# Coherency strain energy and the minimum pressure hysteresis

A crystal phase $\alpha$, the parent, transforms under pressure into a denser phase $\beta$, the product. A small region of product that stays coherent with the surrounding parent is strained, and so is the parent around it. This appendix derives the strain energy, the overpressure needed to pay for it, the nucleation barrier above that overpressure, and the resulting lower bound on the width of the pressure loop.

## 1. Premises and conventions

1. Temperature is fixed. The pressure $P$ is positive in compression and acts on the distant boundary of the crystal. Stresses and strains are positive in tension.
2. Both phases are elastically isotropic, with the same bulk modulus $K>0$ and the same shear modulus $\mu>0$ at a given pressure. The combination $K+\tfrac43\mu$ is written $\Lambda$. The variation of $K$ and $\mu$ over the pressure interval considered is neglected.
3. An unconstrained region that transforms at pressure $P$ changes its volume from $V$ to $(1+\delta)V$, with $\delta<0$ and $|\delta|\ll1$. The change is a pure dilatation, so that each length changes by the fraction $\delta/3$ to first order.
4. The region is coherent: the displacement is continuous across its boundary. There is no plastic flow and no fracture. The surrounding crystal is all parent and is treated as infinite.
5. The interface costs an energy $\gamma>0$ per unit area. The area is measured in the undeformed parent at pressure $P$, and $\gamma$ is constant. The interface energy then does not depend on the elastic displacement and adds no traction.
6. The coexistence pressure $P_0$ is the pressure at which the two unconstrained phases have equal Gibbs energy. The overpressure is $\Delta P=P-P_0$, and $\Delta P/K$ is taken to be of order $|\delta|$. Bulk energy densities are kept to second order in $|\delta|$.

Volumes $V$, areas $A$ and radii $a$ of the transformed region refer to the parent at pressure $P$ before the transformation.

## 2. The energy to be compared at fixed pressure

At fixed temperature and fixed external pressure, the relevant potential is the Helmholtz energy of the solid plus $P$ times its volume. It has to be expanded for a phase that is strained away from its own hydrostatic state at pressure $P$.

Let $F_{ij}$ be the deformation gradient measured from that hydrostatic state, and let $\psi(F)$ be the Helmholtz energy per unit volume of that state. The local volume ratio is $\det F$, so the local contribution to the potential is
$$\chi(F)=\psi(F)+P\det F .$$
At $F_{ij}=\delta_{ij}$, where $\delta_{ij}$ with two indices is the Kronecker symbol, the first derivatives are
$$\frac{\partial\psi}{\partial F_{ij}}=-P\,\delta_{ij},\qquad \frac{\partial \det F}{\partial F_{ij}}=\delta_{ij}.$$
The first is the hydrostatic stress and the second is the first-order change of volume. They cancel in $\chi$, which therefore has no linear term.

The function $\chi$ is unchanged by a rigid rotation, so its quadratic part depends on the symmetric strain $e_{ij}$. Isotropy leaves two independent quadratic invariants, and
$$\chi=g+\tfrac12K\,(e_{kk})^2+\mu\,e'_{ij}e'_{ij},\qquad e'_{ij}=e_{ij}-\tfrac13e_{kk}\delta_{ij}. \tag{1}$$
Repeated indices are summed. Here $g$ is the Gibbs energy per unit volume of the unstrained phase at pressure $P$. Equation (1) defines the moduli at pressure $P$. For a pure volume change the second derivative of $\psi$ with respect to the volume ratio is $-V\,dP/dV$, so $K$ is the usual bulk modulus.

Coherency leaves neither gaps nor overlaps, so the volume of the solid is the sum of its local volumes, and the potential of the solid is the integral of $\chi$. Transforming a region of volume $V$ and interface area $A$ thus changes the potential by
$$\Delta G=V\,\Delta g(P)+E_{\rm el}+\gamma A, \tag{2}$$
where $\Delta g$ is the Gibbs energy difference between unconstrained product and parent, per unit volume of parent, and $E_{\rm el}$ is the integral of the quadratic terms of equation (1). No separate term for the work of the external pressure remains, because that work is already contained in $\chi$.

## 3. The chemical driving force

Let $v_\alpha$ and $v_\beta=(1+\delta)v_\alpha$ be the volumes per atom. The Gibbs energies per atom obey $\partial G_\alpha/\partial P=v_\alpha$ and $\partial G_\beta/\partial P=v_\beta$ at fixed temperature. Their difference vanishes at $P_0$, so
$$G_\beta-G_\alpha=\int_{P_0}^{P}\delta\,v_\alpha\,dP'.$$
The misfit is independent of pressure, since
$$\frac{d\ln(1+\delta)}{dP}=\frac{d\ln v_\beta}{dP}-\frac{d\ln v_\alpha}{dP}=-\frac1K+\frac1K=0 .$$
The equality of the two bulk moduli is used here. The volume $v_\alpha$ changes over the interval by a fraction of order $\Delta P/K$, hence of order $|\delta|$. That change alters the integral in third order and is dropped. Division by $v_\alpha$ gives
$$\Delta g=\delta\,\Delta P=-|\delta|\,\Delta P . \tag{3}$$

## 4. The elastic field of a coherent sphere

Let the transformed region be a sphere of radius $a$. The displacement $\mathbf u$ is measured from the undeformed parent at pressure $P$. In the matrix the strain entering equation (1) is the strain $e_{ij}$ derived from $\mathbf u$. In the sphere it is $e_{ij}-\tfrac13\delta\,\delta_{ij}$, because the product is unstrained when it has its own size.

The stress in excess of the hydrostatic stress $-P$ follows as the derivative of the quadratic energy with respect to strain. It is called $s_{ij}$. Stationarity of the energy requires $\partial_j s_{ij}=0$ within each phase and a continuous traction at the interface.

By symmetry the displacement is radial, $u(r)$, and its curl vanishes. Equilibrium then reads
$$\left(K+\tfrac43\mu\right)\frac{d}{dr}\left[\frac1{r^2}\frac{d}{dr}\left(r^2u\right)\right]=0 .$$
Integrating twice gives a term proportional to $r$ and a term proportional to $1/r^2$. The second is excluded in the sphere, since $u$ is finite at the centre. The first is excluded in the matrix, since $u$ vanishes far away. Continuity at $r=a$ fixes the ratio of the two amplitudes:
$$u=c\,r\quad(r<a),\qquad u=c\,\frac{a^3}{r^2}\quad(r>a). \tag{4}$$

In the sphere the elastic strain is isotropic with trace $3c-\delta$, and
$$s_{rr}^{\rm in}=K(3c-\delta).$$
In the matrix the strains are
$$e_{rr}=\frac{du}{dr}=-\frac{2ca^3}{r^3},\qquad e_{\theta\theta}=e_{\varphi\varphi}=\frac ur=\frac{ca^3}{r^3}.$$
Their sum is zero: the matrix is sheared without change of density, and its bulk modulus drops out of the field. The radial stress is
$$s_{rr}^{\rm out}=2\mu e_{rr}=-4\mu c\,\frac{a^3}{r^3}.$$
Equal tractions at $r=a$ require $K(3c-\delta)=-4\mu c$, hence
$$c=\frac{K\delta}{3\Lambda}. \tag{5}$$

For a collapse, $\delta<0$, the amplitude $c$ is negative and the matrix is drawn inwards. The excess stress in the sphere is
$$s_{rr}^{\rm in}=-4\mu c=\frac{4\mu K|\delta|}{3\Lambda}>0 .$$
It is tensile, so the pressure inside the product is lower than the applied pressure by this amount.

## 5. The strain energy per unit volume

From equation (5), $3c-\delta=-4\mu\delta/(3\Lambda)$. The energy stored in the sphere, per unit volume of the sphere, is
$$w_{\rm in}=\tfrac12K(3c-\delta)^2=\frac{8\mu^2K\delta^2}{9\Lambda^2}.$$
In the matrix the trace of the strain vanishes and the energy density is
$$\mu\left(e_{rr}^2+2e_{\theta\theta}^2\right)=6\mu c^2\,\frac{a^6}{r^6}.$$
Its integral over the matrix is
$$\int_a^\infty 6\mu c^2\frac{a^6}{r^6}\,4\pi r^2\,dr=8\pi\mu c^2a^3 .$$
Division by the sphere volume $4\pi a^3/3$ gives
$$w_{\rm out}=6\mu c^2=\frac{2\mu K^2\delta^2}{3\Lambda^2}.$$
The sum contains the factor $\tfrac43\mu+K=\Lambda$, which cancels one power of $\Lambda$ in the denominator:
$$\boxed{\,w=w_{\rm in}+w_{\rm out}=\frac{2\mu K\delta^2}{3\Lambda}\,} \tag{6}$$
The sphere holds the fraction $4\mu/(3\Lambda)$ of this energy, and the matrix holds the fraction $K/\Lambda$.

Two limits follow. For $\mu\to0$ the energy vanishes, because a matrix without shear stiffness accommodates the collapse freely. For $K\to\infty$ at fixed $\mu$ the energy tends to $\tfrac23\mu\delta^2$, all of it in the matrix.

## 6. Independence of shape

A lower bound on the overpressure has to cover regions that are not spherical. Let the region have any shape with a smooth boundary and finite volume $V$, and let $\theta(\mathbf r)$ be 1 inside it and 0 outside. For equal moduli the elastic energy of a continuous displacement $\mathbf u$ is
$$E[\mathbf u]=\int\left[\tfrac12K\left(\nabla\!\cdot\mathbf u-\delta\,\theta\right)^2+\mu\,e'_{ij}e'_{ij}\right]d^3r . \tag{7}$$
This functional is quadratic and convex, so a stationary displacement is a minimum.

Try $\mathbf u=\nabla\phi$ with $\phi$ vanishing at infinity. Then $\partial_je_{ij}=\partial_i\nabla^2\phi$, and the excess stress
$$s_{ij}=K(\nabla^2\phi-\delta\theta)\,\delta_{ij}+2\mu\left(e_{ij}-\tfrac13\nabla^2\phi\,\delta_{ij}\right)$$
has the divergence
$$\partial_js_{ij}=\partial_i\left[\left(K+\tfrac43\mu\right)\nabla^2\phi-K\delta\,\theta\right].$$
It vanishes everywhere, including the traction condition at the interface, if
$$\nabla^2\phi=\frac{K\delta}{\Lambda}\,\theta . \tag{8}$$
This is Poisson's equation with a bounded source. Its solution has a continuous gradient, so the displacement is coherent.

The minimum energy follows from
$$E=\tfrac12\int s_{ij}\left(e_{ij}-\tfrac13\delta\,\theta\,\delta_{ij}\right)d^3r .$$
The first term is zero: by the divergence theorem it equals a surface integral of $s_{ij}u_i$ at large distance $r$. There $s_{ij}$ falls as $r^{-3}$ and $u_i$ as $r^{-2}$, while the area grows as $r^2$. In the second term the trace of the stress inside the region is, by equation (8),
$$s_{kk}=3\left(\frac{K\delta}{\Lambda}-\delta\right)K=-\frac{4\mu K\delta}{\Lambda}.$$
It is uniform whatever the shape. Therefore
$$E_{\rm el}=-\tfrac16\,\delta\,s_{kk}\,V=\frac{2\mu K\delta^2}{3\Lambda}\,V=wV . \tag{9}$$

Under the stated premises a plate, a needle and a sphere of equal volume store the same strain energy. For a wide thin plate this can be confirmed directly. The matrix holds the in-plane dimensions, and the one free variable is the total strain $e$ along the normal. The energy density $\tfrac12K(e-\delta)^2+\tfrac23\mu e^2$ is least at $e=K\delta/\Lambda$, and its value there is $w$.

## 7. The threshold overpressure

Equations (2), (3) and (9) combine into
$$\Delta G=-\left(|\delta|\,\Delta P-w\right)V+\gamma A . \tag{10}$$
If $|\delta|\Delta P\le w$, both contributions are non-negative and $\gamma A$ is positive. No coherent region of any size or shape then lowers the potential. A negative $\Delta G$ requires $|\delta|\Delta P>w$, that is
$$\boxed{\,\Delta P>\Delta P_c=\frac{w}{|\delta|}=\frac{2\mu K|\delta|}{3\Lambda}\,} \tag{11}$$
Conversely, when condition (11) holds, the volume term of equation (10) outweighs the interface term for a large enough sphere. The condition is therefore necessary and sufficient for a coherent region of some size to lower the potential.

The strain energy is quadratic in the misfit and the driving force is linear in it, so the threshold is proportional to $|\delta|$. Comparison with Section 4 shows that the pressure inside a coherent sphere is $P-2\Delta P_c$. At the threshold the matrix is at $P_0+\Delta P_c$ and the product is at $P_0-\Delta P_c$, symmetrically about coexistence.

## 8. The nucleation barrier above threshold

For a given volume the sphere has the least area, by the isoperimetric theorem. Since $w$ does not depend on shape, the sphere also has the least $\Delta G$ at given volume. With the net driving force $f=|\delta|\Delta P-w>0$, equation (10) becomes
$$\Delta G(a)=4\pi\gamma a^2-\tfrac43\pi f a^3 .$$
The derivative $8\pi\gamma a-4\pi fa^2$ vanishes for $a>0$ at
$$a^*=\frac{2\gamma}{f}. \tag{12}$$
It is positive below $a^*$ and negative above, so $a^*$ is a maximum. Insertion gives
$$\Delta G^*=\frac{16\pi\gamma^3}{f^2}-\frac{32\pi\gamma^3}{3f^2},$$
$$\boxed{\,\Delta G^*=\frac{16\pi\gamma^3}{3\left(|\delta|\,\Delta P-w\right)^2}\,} \tag{13}$$
In the scaled radius $t=a/a^*$ the profile is $\Delta G/\Delta G^*=3t^2-2t^3$. As $\Delta P$ approaches $\Delta P_c$ from above, both the critical radius and the barrier diverge.

Since $f=|\delta|(\Delta P-\Delta P_c)$, equation (13) can be inverted. The barrier does not exceed a prescribed ceiling $B$ if
$$\Delta P\ge\Delta P_B=\Delta P_c+\frac1{|\delta|}\sqrt{\frac{16\pi\gamma^3}{3B}} . \tag{14}$$
The first term is the elastic part of the overpressure and the second is the interfacial part.

## 9. The reverse transformation and the width of the loop

On unloading, the roles are exchanged: the matrix is entirely $\beta$, and a coherent region of $\alpha$ forms in it at $P<P_0$. The misfit is now
$$\delta_{\rm rev}=\frac{v_\alpha}{v_\beta}-1=-\frac{\delta}{1+\delta},$$
which equals $+|\delta|$ to leading order. The chemical term per unit volume is $\delta_{\rm rev}(P-P_0)=-|\delta|(P_0-P)$ to the order kept. The strain energy is quadratic in the misfit and the moduli are the same, so $w$ is unchanged. The reverse transformation therefore requires
$$P_0-P>\Delta P_c .$$

The forward step takes place above $P_0+\Delta P_c$ and the reverse step below $P_0-\Delta P_c$. The separation $H$ of the two transformation pressures obeys
$$\boxed{\,H>H_{\min}=2\Delta P_c=\frac{4\mu K|\delta|}{3\Lambda}\,} \tag{15}$$
This bound contains neither $\gamma$ nor the temperature explicitly. It follows from coherency and holds for however long the pressure is maintained, as long as the premises of Section 1 hold. If each direction also has to meet the barrier ceiling $B$ with the same $\gamma$, the separation is at least $2\Delta P_B$.

## 10. Numerical illustration: a model of the α to ω collapse in titanium

The product $\beta$ is here the $\omega$ phase, and the volume collapse is set at $|\delta|=$ 2 percent. The crystal is a model that obeys the premises of Section 1, including isotropy and purely dilatational misfit. Its bulk modulus of 110 GPa, shear modulus of 45 GPa and interface energy of 0.03 J/m² are assumed parameters. The results belong to this model.

**Strain energy.** Equation (6) gives $w=$ 7.76 MJ/m³. The sphere holds 35.3 percent of it and the matrix the rest.

**Threshold and loop.** Equation (11) gives $\Delta P_c=$ 0.388 GPa, and equation (15) gives a minimum hysteresis of $H_{\min}=$ 0.776 GPa. The pressure inside a coherent sphere of product is lower than the applied pressure by the same 0.776 GPa.

**Barrier.** Let the overpressure be 2 GPa, which is above the threshold. The ratio $\Delta P/K$ is 0.0182, smaller than $|\delta|$, in keeping with premise 6. The chemical driving force is $|\delta|\Delta P=$ 40.0 MJ/m³, and the net driving force is $f=$ 32.2 MJ/m³. Equations (12) and (13) then give a critical radius of 1.86 nm and a barrier of 2.72 eV. At 300 K this barrier is 105 $k_BT$.

**Loop with a barrier ceiling.** With an assumed ceiling of $B=$ 60 $k_BT$ at the same temperature, equation (14) requires an overpressure of 2.52 GPa. Of this, 0.388 GPa is elastic and 2.13 GPa is interfacial. The two transformation pressures of the model are then separated by at least 5.04 GPa, compared with the coherency bound of 0.776 GPa.

The least separation of the two transformation pressures falls as the barrier ceiling is raised, and it approaches the coherency bound $H_{\min}$ from above. The curve is $2\Delta P_B$ from equation (14) against $B/k_BT$, with the temperature fixed at 300 K, the collapse at 2 percent, the moduli at $K=$ 110 GPa and $\mu=$ 45 GPa, and the interface energy at 0.03 J/m².

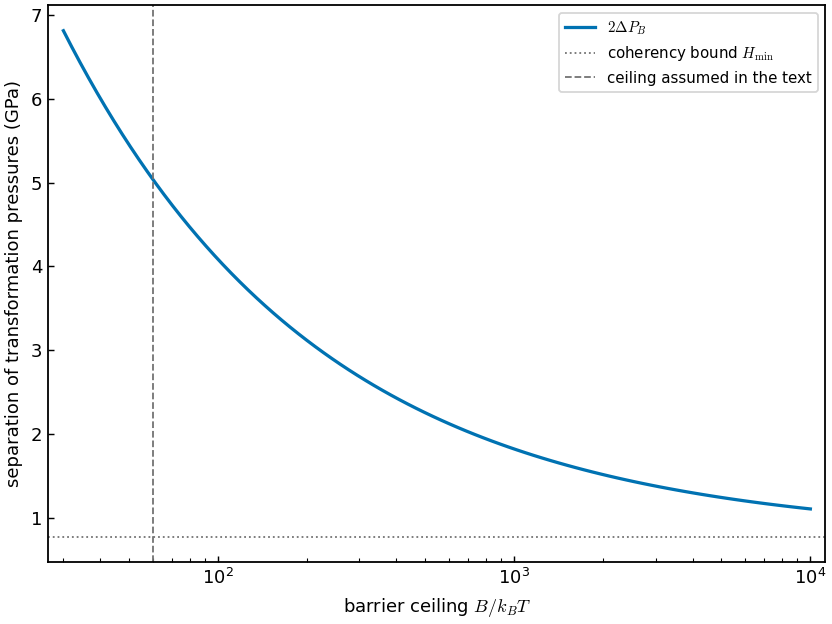

